# Why is the electromigration charge a single number when the force on the jumping atom is a tensor?

I am modelling electromigration in a tungsten line as vacancy jumps along $\langle111\rangle$ in a body-centred cubic (bcc) lattice. I write the force on the jumping atom as $\mathbf F=e\,\mathsf Z\,\mathbf E$, where the tensor $\mathsf Z$ changes along the path and has different components along and across it. The drift law that I want to reach, $\mathbf v=DZ^*e\mathbf E/k_BT$, contains a single number $Z^*$.

Does the drift depend on how the crystal is oriented in the field? If it does not, is $Z^*$ a third of the trace of $\mathsf Z$, a value at the top of the barrier, or something else? I would like a derivation with the premises stated.

---

## Answer

Under the premises below, the drift to first order in the field lies along the field and has the same size for every orientation of the crystal. The charge that governs it is

$$Z^*=\int_0^1 Z_\parallel(u)\,du ,$$

where $Z_\parallel$ is the component of the tensor along the jump and $u$ is the fraction of the path covered. The average has uniform weight, and neither the transverse component nor the shape of the barrier enters it.

### 1. Premises and conventions

**P1: lattice.** The crystal is a pure metal on a cubic Bravais lattice, with the full cubic point group and a volume $\Omega$ per site. The temperature $T$ and the electric field $\mathbf E$ are uniform, there is no stress, and $\beta=1/k_BT$. Vacancies occupy a small fraction $c$ of the sites and move independently of one another.

**P2: jumps.** An atom next to a vacancy moves into the vacant site along a straight segment of length $\ell$. The $z$ possible directions are unit vectors $\mathbf n_k$, and they are the images of one of them under the point group. The group contains the inversion, so each jump $k$ has a reverse $\bar k$ with $\mathbf n_{\bar k}=-\mathbf n_k$. The vector $\mathbf n_k$ is the direction in which the *atom* moves, so the vacancy is displaced by $-\ell\mathbf n_k$. The coordinate $u$ runs from 0 at the start of the jump to 1 at its end.

**P3: force.** The field does work on the jumping atom and on no other, through the force

$$\mathbf F_k(u)=e\,\mathsf Z_k(u)\,\mathbf E . \tag{1}$$

Here $e>0$ is the elementary charge, and $\mathsf Z_k$ includes the direct electrostatic force and the electron wind, both taken as linear in $\mathbf E$. A negative charge means a force against the field. The tensor is a property of the field-free crystal and shares its symmetry: it is the same in every cell, and a point operation $\mathsf R$ that takes $\mathbf n_k$ into $\mathbf n_{k'}$ gives

$$\mathsf Z_{k'}(u)=\mathsf R\,\mathsf Z_k(u)\,\mathsf R^{\mathsf T}. \tag{2}$$

A jump and its reverse pass through the same configurations, so $\mathsf Z_{\bar k}(1-u)=\mathsf Z_k(u)$.

**P4: axial symmetry.** About each path the tensor has the form

$$\mathsf Z_k(u)=Z_\parallel(u)\,\mathbf n_k\mathbf n_k^{\mathsf T}+Z_\perp(u)\,\bigl(\mathsf 1-\mathbf n_k\mathbf n_k^{\mathsf T}\bigr). \tag{3}$$

By (2), the two functions $Z_\parallel$ and $Z_\perp$ are the same for all jumps. A bar over a charge denotes its path average, as in $\bar Z_\parallel=\int_0^1Z_\parallel\,du$.

**P5: kinetics.** The atom is confined to its segment and moves along it by overdamped diffusion, with a constant bare coefficient $D_0$ and the Einstein mobility $\beta D_0$. Without a field it has a smooth free energy $U(u)=U(1-u)$, common to all jumps, with $U(0)=U(1)=0$. The configurations of one vacancy thus form a network, in which a node is a state with the vacancy on a lattice site and $z$ segments meet at each node. The probability density is continuous at a node, and the fluxes leaving a node add up to zero.

### 2. For ⟨111⟩ jumps, P4 follows from P3

Take $\mathbf n=(1,1,1)/\sqrt3$. The six permutations of the coordinate axes belong to the cubic group and leave $\mathbf n$ unchanged, so by (2) they leave the tensor of this jump unchanged. They carry any diagonal entry into any other, and any off-diagonal entry into any other. The three diagonal entries therefore have a common value $\zeta_1$, and the six off-diagonal entries a common value $\zeta_2$.

Every entry of $\mathbf n\mathbf n^{\mathsf T}$ equals $1/3$, so

$$\mathsf Z=(\zeta_1-\zeta_2)\,\mathsf 1+3\zeta_2\,\mathbf n\mathbf n^{\mathsf T}.$$

This is (3), with $Z_\parallel=\zeta_1+2\zeta_2$ and $Z_\perp=\zeta_1-\zeta_2$. Equation (2) carries the form over to the other seven $\langle111\rangle$ directions.

### 3. The work done along a jump

A step $du$ displaces the atom by $\ell\,\mathbf n_k\,du$, and the field does the work $e\ell\,\mathbf n_k^{\mathsf T}\mathsf Z_k\mathbf E\,du$. Since $\mathbf n_k^{\mathsf T}\mathbf n_k=1$, multiplying (3) from the left by $\mathbf n_k^{\mathsf T}$ removes the transverse term:

$$\mathbf n_k^{\mathsf T}\mathsf Z_k(u)=Z_\parallel(u)\,\mathbf n_k^{\mathsf T}.$$

The work done up to the point $u$, and the work of the whole jump, are then

$$w_k(u)=e\ell\,(\mathbf n_k\cdot\mathbf E)\int_0^uZ_\parallel(u')\,du',\qquad W_k=w_k(1)=e\ell\,\bar Z_\parallel\,\mathbf n_k\cdot\mathbf E. \tag{4}$$

Along one segment the motion is therefore that of a particle in the tilted potential

$$\Phi_k(u)=U(u)-w_k(u),\qquad \Phi_k(0)=0,\qquad \Phi_k(1)=-W_k .$$

### 4. The stationary flux through a segment

Let $p_k(u)$ be the probability per unit $u$ on segment $k$, and let $J_k$ be the probability flux towards increasing $u$, which is the net number of passages per unit time. With $\nu=D_0/\ell^2$, P5 gives the Smoluchowski flux

$$J_k=-\nu\left(\frac{dp_k}{du}+\beta\,\frac{d\Phi_k}{du}\,p_k\right)=-\nu\,e^{-\beta\Phi_k}\frac{d}{du}\Bigl(p_k\,e^{\beta\Phi_k}\Bigr). \tag{5}$$

In a stationary state no probability accumulates, so $J_k$ is independent of $u$. Multiply (5) by $e^{\beta\Phi_k}$ and integrate from 0 to 1, using the end values of $\Phi_k$:

$$J_k\int_0^1e^{\beta\Phi_k}\,du=\nu\,\Bigl[p_k(0)-p_k(1)\,e^{-\beta W_k}\Bigr]. \tag{6}$$

In a uniform field the forces are the same in every cell. The probabilities of one vacancy can therefore be summed over all lattice translations, and the sum obeys the same equation (5). In this folded network there is a single node, and there are $z/2$ segments, one for each pair $k,\bar k$. Each segment starts and ends at that node, so it brings in as much flux as it takes out, and the node condition of P5 is met.

Continuity gives $p_k(0)=p_k(1)=p_0$ for every $k$, and (6) becomes

$$J_k=\nu\,p_0\,\frac{1-e^{-\beta W_k}}{\displaystyle\int_0^1e^{\beta[U(u)-w_k(u)]}\,du}. \tag{7}$$

The constant $p_0$ is fixed by requiring a total probability of 1 on the $z/2$ segments. The fluxes $J_k$ and $J_{\bar k}$ describe one segment in opposite senses, so $J_{\bar k}=-J_k$.

### 5. The linear limit, with a bound on the remainder

Define the two barrier integrals

$$A_\pm=\int_0^1e^{\pm\beta U(u)}\,du .$$

At zero field (7) gives $J_k=0$, and (5) then gives $p_k=p_0e^{-\beta U}$. The normalisation reads $(z/2)\,p_0A_-=1$, so the equilibrium density at the node is

$$p_0^{\rm eq}=\frac{2}{zA_-}.$$

With the field on, let $\delta$ be an upper bound on $\beta|w_k(u)|$ for all $k$ and $u$. By (4) it can be chosen proportional to $|\mathbf E|$. The three field-dependent factors of (7) are then bounded as follows.

1. **Numerator.** For $x=\beta W_k$ we have $1-e^{-x}=x\int_0^1e^{-xt}\,dt$. The numerator is therefore $\beta W_k$ times a factor between $e^{-\delta}$ and $e^{\delta}$.

2. **Denominator.** Its integrand is $e^{\beta U}$ times $e^{-\beta w_k}$. The integral is therefore $A_+$ times a factor between $e^{-\delta}$ and $e^{\delta}$.

3. **Node density.** By (5), with $J_k$ constant, $p_ke^{\beta\Phi_k}$ is monotonic in $u$, so it lies between its end values $p_0$ and $p_0e^{-\beta W_k}$. Multiplying by $e^{-\beta\Phi_k}=e^{-\beta U}e^{\beta w_k}$ shows that $p_k$ is $p_0e^{-\beta U}$ times a factor between $e^{-2\delta}$ and $e^{2\delta}$. The normalisation then puts $p_0/p_0^{\rm eq}$ between the same two limits.

Combining the three factors gives

$$J_k=\Gamma_0\,\beta W_k\,(1+\varepsilon_k),\qquad e^{-4\delta}\le1+\varepsilon_k\le e^{4\delta}, \tag{8}$$

where

$$\Gamma_0=\frac{\nu\,p_0^{\rm eq}}{A_+}=\frac{2D_0}{z\,\ell^2A_+A_-}. \tag{9}$$

The corrections $\varepsilon_k$ vanish with the field. To first order in $\mathbf E$, equations (4) and (8) give

$$J_k=\Gamma_0\,\beta e\ell\,\bar Z_\parallel\;\mathbf n_k\cdot\mathbf E. \tag{10}$$

The barrier enters (10) through the factor $\Gamma_0$, which is common to all jumps. The bound in (8) is independent of the height and shape of $U$, so it also covers a barrier with several humps.

### 6. The sum over directions

**Lemma.** A tensor $\mathsf M$ that satisfies $\mathsf R\mathsf M\mathsf R^{\mathsf T}=\mathsf M$ for every cubic operation equals $\tfrac13(\operatorname{tr}\mathsf M)\,\mathsf 1$.

*Proof.* The half-turn about the $x$ axis, $\mathsf R=\operatorname{diag}(1,-1,-1)$, reverses the signs of $M_{xy}$, $M_{yx}$, $M_{xz}$ and $M_{zx}$, so these entries vanish. The half-turn about the $y$ axis does the same for $M_{yz}$ and $M_{zy}$. The threefold rotation about $[111]$ permutes the diagonal entries cyclically, so they are equal, and each is a third of the trace.

A cubic operation permutes the vectors $\mathbf n_k$ among themselves, so the lemma applies to $\sum_k\mathbf n_k\mathbf n_k^{\mathsf T}$. Each of the $z$ terms has trace 1, and hence

$$\sum_{k=1}^{z}\mathbf n_k\mathbf n_k^{\mathsf T}=\frac z3\,\mathsf 1. \tag{11}$$

### 7. The diffusion coefficient of the same model

The drift law defines $Z^*$ relative to a diffusion coefficient, so that coefficient has to come from the same premises. Set $\mathbf E=0$, return to the unfolded network, and let the vacancy fraction $c(\mathbf r)$ vary linearly with position. The density at the node $\mathbf r$ is then $c(\mathbf r)\,p_0^{\rm eq}$.

Segment $k$ takes the vacancy from $\mathbf r$ to $\mathbf r-\ell\mathbf n_k$. By (6) and (9) it carries the flux

$$\Gamma_0\,\bigl[c(\mathbf r)-c(\mathbf r-\ell\mathbf n_k)\bigr]=\Gamma_0\,\ell\;\mathbf n_k\cdot\nabla c .$$

This identifies $\Gamma_0$ as the jump rate of a vacancy in one direction. The fluxes leaving a node add up to zero because $\sum_k\mathbf n_k=0$, so the state is stationary.

Each passage displaces a vacancy by $-\ell\mathbf n_k$, and a sum over all $k$ counts each segment twice. With (11), the vacancy current density is

$$\mathbf j_v=\frac1{2\Omega}\sum_k(-\ell\mathbf n_k)\,\Gamma_0\ell\;\mathbf n_k\cdot\nabla c=-\frac{D_v}{\Omega}\,\nabla c ,$$

which is Fick's law with

$$D_v=\frac{z\,\Gamma_0\,\ell^2}{6}=\frac{D_0}{3A_+A_-}. \tag{12}$$

### 8. The drift

Now take $c$ uniform and switch the field on. Counting passages in the same way gives the mean velocity of a vacancy,

$$\mathbf v_v=-\frac\ell2\sum_k\mathbf n_kJ_k. \tag{13}$$

Insert (10), then use (11) and (12):

$$\mathbf v_v^{\rm lin}=-\frac{\Gamma_0\ell^2}{2}\,\beta e\,\bar Z_\parallel\Bigl(\sum_k\mathbf n_k\mathbf n_k^{\mathsf T}\Bigr)\mathbf E=-D_v\,\beta e\,\bar Z_\parallel\,\mathbf E. \tag{14}$$

Every displacement of a vacancy is the opposite displacement of an atom, so the atom current density is $\mathbf j_a=-c\,\mathbf v_v/\Omega$. Define the atomic drift velocity as $\mathbf v_a=\Omega\,\mathbf j_a$ and the atomic diffusion coefficient as $D_a=cD_v$. To first order in the field,

$$\boxed{\;\mathbf v_a=\frac{D_a}{k_BT}\,Z^*e\,\mathbf E,\qquad Z^*=\bar Z_\parallel=\int_0^1Z_\parallel(u)\,du\;} \tag{15}$$

The coefficient of $\mathbf E$ is a scalar, so the linear drift is isotropic. By (14) the vacancy drifts like a particle of charge $-Z^*e$. If the same $\mathbf v_a$ is written with a tracer coefficient $fD_a$, where $f$ is the correlation factor, the charge in that formula is $Z^*/f$.

The remainder in (8) adds to (14) a term of the same form, with $\sum_k\varepsilon_k\mathbf n_k\mathbf n_k^{\mathsf T}$ in place of the sum in brackets. For any unit vector $\mathbf m$, equations (8) and (11) give

$$\Bigl|\sum_k\varepsilon_k\,(\mathbf n_k\cdot\mathbf m)^2\Bigr|\le\bigl(e^{4\delta}-1\bigr)\frac z3 .$$

The eigenvalues of this symmetric tensor obey the same bound, and therefore

$$\bigl|\mathbf v_v-\mathbf v_v^{\rm lin}\bigr|\le\bigl(e^{4\delta}-1\bigr)\,\bigl|\mathbf v_v^{\rm lin}\bigr|. \tag{16}$$

The range of validity of (15) is thus P1 to P5 together with $\delta\ll1$, meaning that the work done by the field on any part of a jump is small compared with $k_BT$.

### 9. The other candidates, and the role of axial symmetry

**A third of the trace.** Averaging (3) over the path and over the directions, with (11), gives

$$\frac1z\sum_k\bar{\mathsf Z}_k=Z_{\rm tr}\,\mathsf 1,\qquad Z_{\rm tr}=\frac{\bar Z_\parallel+2\bar Z_\perp}{3}. \tag{17}$$

So $eZ_{\rm tr}\mathbf E$ is the force averaged uniformly over all paths. It includes the force across each path, which does no work and is absent from the flux (7). The charges $Z_{\rm tr}$ and $Z^*$ differ by $\tfrac23(\bar Z_\perp-\bar Z_\parallel)$, and they coincide when the two path averages are equal.

**The value at the top of the barrier.** The weight $e^{\beta U}$, which favours the top, stands in the denominator of (7). The numerator is already of first order in the field, so a change of the denominator with the field does not contribute to the linear drift. That numerator depends on the work of the whole jump, to which equal lengths of path contribute with equal weight. Two profiles $Z_\parallel(u)$ with the same average therefore give the same linear drift, whatever their values at the top.

**Dropping P4.** For a general tensor the work of a jump is $W_k=e\ell\,\mathbf n_k^{\mathsf T}\bar{\mathsf Z}_k\mathbf E$, and the steps from (5) to (9) are unchanged. Equation (13) then gives

$$\mathbf v_v^{\rm lin}=-\frac{\Gamma_0\ell^2}{2}\,\beta e\,\mathsf M\,\mathbf E,\qquad \mathsf M=\sum_k\mathbf n_k\mathbf n_k^{\mathsf T}\,\bar{\mathsf Z}_k .$$

By (2), a cubic operation permutes the terms of $\mathsf M$, so the lemma applies. Each term has the same trace $\mathbf n^{\mathsf T}\bar{\mathsf Z}\,\mathbf n$, evaluated for any one jump, so $\mathsf M=\tfrac z3(\mathbf n^{\mathsf T}\bar{\mathsf Z}\,\mathbf n)\,\mathsf 1$. Equation (15) therefore survives with $Z_\parallel=\mathbf n^{\mathsf T}\mathsf Z\,\mathbf n$. Cubic symmetry supplies the isotropy of the total drift, and axial symmetry adds that each separate flux is proportional to $\mathbf n_k\cdot\mathbf E$, as in (10).

### 10. Numerical illustration: ⟨111⟩ jumps in a model of tungsten

Represent the tungsten line by a model bcc metal with nearest-neighbour jumps. All its material parameters are assumed, so the results are those of the model. With lattice constant $a$ it has $z=8$ and $\ell=\sqrt3\,a/2$, and (12) reduces to $D_v=a^2\Gamma_0$. Assume the profiles

$$U=U_m\sin^2\pi u,\qquad Z_\parallel=Z_a+Z_b\sin^2\pi u,\qquad Z_\perp=Z_c+Z_d\sin^2\pi u ,$$

with these parameters:

| Assumed parameter | Value |
|---|---|
| Lattice constant $a$ | 0.32 nm |
| Barrier height $U_m$ | 1.5 eV |
| Bare diffusion coefficient $D_0$ | 10⁻⁷ m²/s |
| Vacancy fraction $c$ | 10⁻⁶ |
| Longitudinal constants $Z_a$ and $Z_b$ | −10 and −20 |
| Transverse constants $Z_c$ and $Z_d$ | −5 and −10 |

The conditions are a temperature of 1000 K and a field of 5000 V/m.

**Charges.** The path average of $\sin^2\pi u$ is $1/2$, so the drift charge is $Z^*=Z_a+Z_b/2$ = −20, and $\bar Z_\perp=Z_c+Z_d/2$ = −10. Equation (17) gives $Z_{\rm tr}$ = −13.3, and the value at the top of the barrier is $Z_\parallel(1/2)=Z_a+Z_b$ = −30. Using these in place of $Z^*$ would multiply the drift by 0.667 and 1.50, respectively.

**Rates.** Write $\sin^2\pi u=(1-\cos2\pi u)/2$ and use the integral representation of the modified Bessel function $I_0$:

$$A_\pm=e^{\pm\beta U_m/2}\,I_0(\beta U_m/2),\qquad A_+A_-=I_0^2(\beta U_m/2).$$

Here $\beta U_m$ = 17.4 and $\ell$ = 0.277 nm. Equations (9) and (12) give $\Gamma_0$ = 4.76 × 10⁵ s⁻¹ and $D_v$ = 4.87 × 10⁻¹⁴ m²/s.

**Orientation.** Choose one direction from each of the four pairs:

$$\mathbf n_1=\frac{(1,1,1)}{\sqrt3},\quad\mathbf n_2=\frac{(1,-1,-1)}{\sqrt3},\quad\mathbf n_3=\frac{(-1,1,-1)}{\sqrt3},\quad\mathbf n_4=\frac{(-1,-1,1)}{\sqrt3}.$$

Equation (13) becomes $\mathbf v_v=-\ell\sum_{k=1}^4\mathbf n_kJ_k$. The table lists the fluxes (10) per vacancy for four field directions $\hat{\mathbf E}$, together with the resulting velocity. A negative $J_k$ means a net passage of atoms along $-\mathbf n_k$.

| Field along | $\mathbf n_k\cdot\hat{\mathbf E}$ for $k=1,\dots,4$ | $J_1$ (s⁻¹) | $J_2$ (s⁻¹) | $J_3$ (s⁻¹) | $J_4$ (s⁻¹) | $\mathbf v_v\cdot\hat{\mathbf E}$ (nm/s) |
|---|---|---|---|---|---|---|
| $[100]$ | $(1,1,-1,-1)/\sqrt3$ | −88.4 | −88.4 | 88.4 | 88.4 | 56.5 |
| $[110]$ | $(2,0,0,-2)/\sqrt6$ | −125 | 0 | 0 | 125 | 56.5 |
| $[111]$ | $(3,-1,-1,-1)/3$ | −153 | 51.0 | 51.0 | 51.0 | 56.5 |
| $[123]$ | $(6,-4,-2,0)/\sqrt{42}$ | −142 | 94.5 | 47.2 | 0 | 56.5 |

The separate fluxes change with orientation, but the squares of the four direction cosines add up to $4/3$ in every row, so the last column is constant. The components of $\mathbf v_v$ across the field cancel by (11).

The sum over directions can be followed continuously by turning the field through an angle $\theta$ in the $(001)$ plane, from $[100]$ to $[010]$, at a fixed 1000 K and 5000 V/m. The plot shows the contributions $-\ell J_k\,\mathbf n_k\cdot\hat{\mathbf E}$ to the linear vacancy drift along the field, added for $k=1,4$ and for $k=2,3$. The two groups share the drift equally along the cube axes, and the first carries all of it midway, along $[110]$, but their sum stays at 56.5 nm/s at every angle.

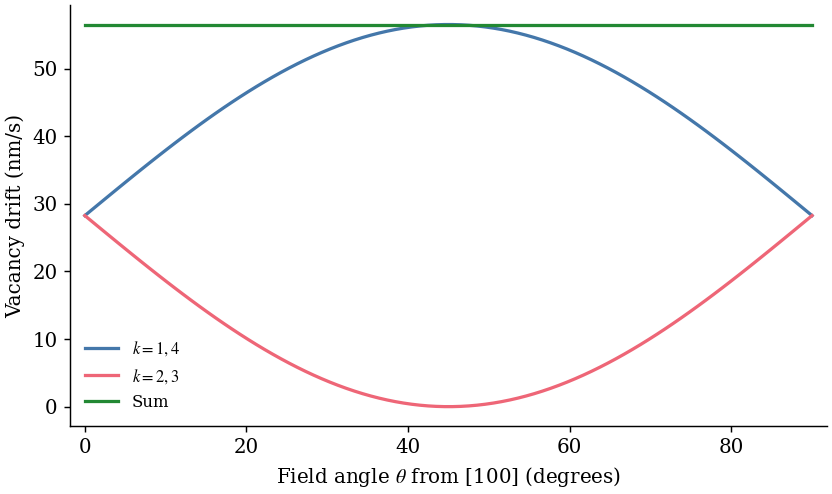

**Linearity.** The assumed $Z_\parallel$ keeps one sign, so $|w_k(u)|$ is largest at the end of the jump, and we can take $\delta=\beta e\ell\,|Z^*|\,|\mathbf E|$ = 3.22 × 10⁻⁴. By (16), the full drift of the model differs from the linear one by at most 0.129 % for any orientation. Within that bound, the vacancies drift along the field at 56.5 nm/s, and the atoms drift against it at 5.65 × 10⁻¹⁴ m/s.